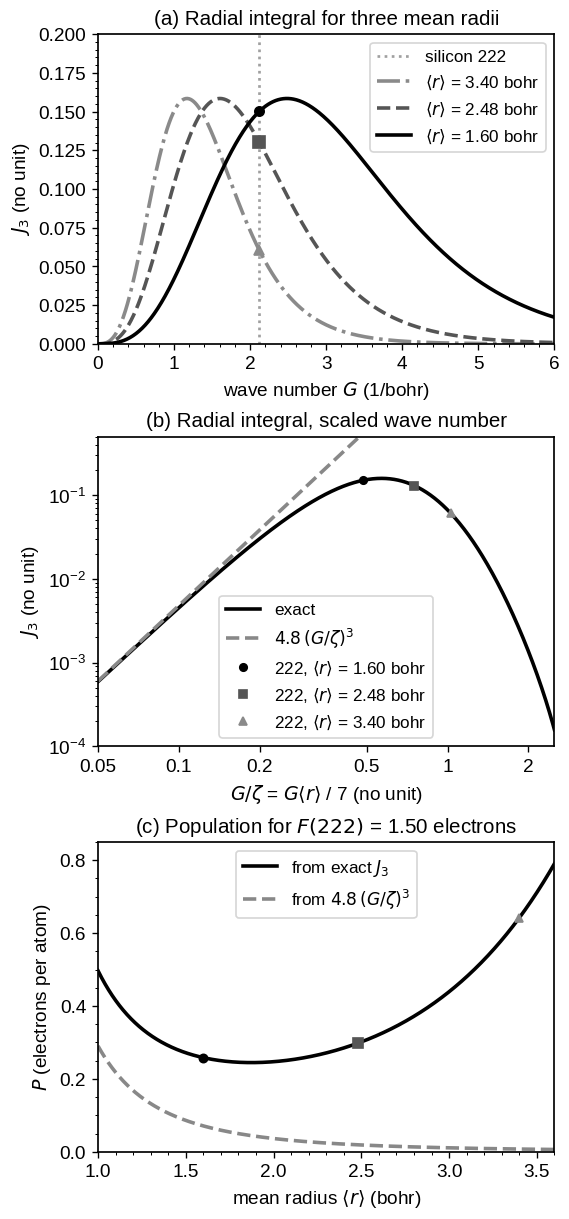

**Examiner:** In this model of silicon, with atoms at rest and single scattering, each atom has $P$ electrons shifted towards its bonds. $J_3$ measures how strongly this octupole scatters at wave number $G$; $\langle r\rangle$ is its mean radius. What do the peaks in (a) share?

**Student:** Their height, and the product $G\langle r\rangle$: about 4 each time. Changing the radius only rescales the $G$ axis.

**Examiner:** Now hold the 222 amplitude fixed and enlarge the octupole from the square to the triangle. What happens to $P$?

**Student:** It falls as $1/\langle r\rangle^3$, since $J_3$ grows as $(G\langle r\rangle)^3$.

**Examiner:** Find both markers in (b), then in (c).

**Student:** They're beyond the peak, where $J_3$ drops. So $P$ rises, roughly twofold. The cubic law belongs to the far left of (b), where the wave is long compared with the octupole.

**Examiner:** And the lowest point of the solid curve in (c)?

**Student:** There the peak of $J_3$ sits exactly at 222, so the least charge is needed.

**Examiner:** Reflection 442 has a $G$ larger by $\sqrt3$. At fixed amplitude, which radius needs the least charge there?

**Student:** $G\langle r\rangle$ must stay the same, so I divide the radius at that lowest point by $\sqrt3$. That gives about 1.1 bohr.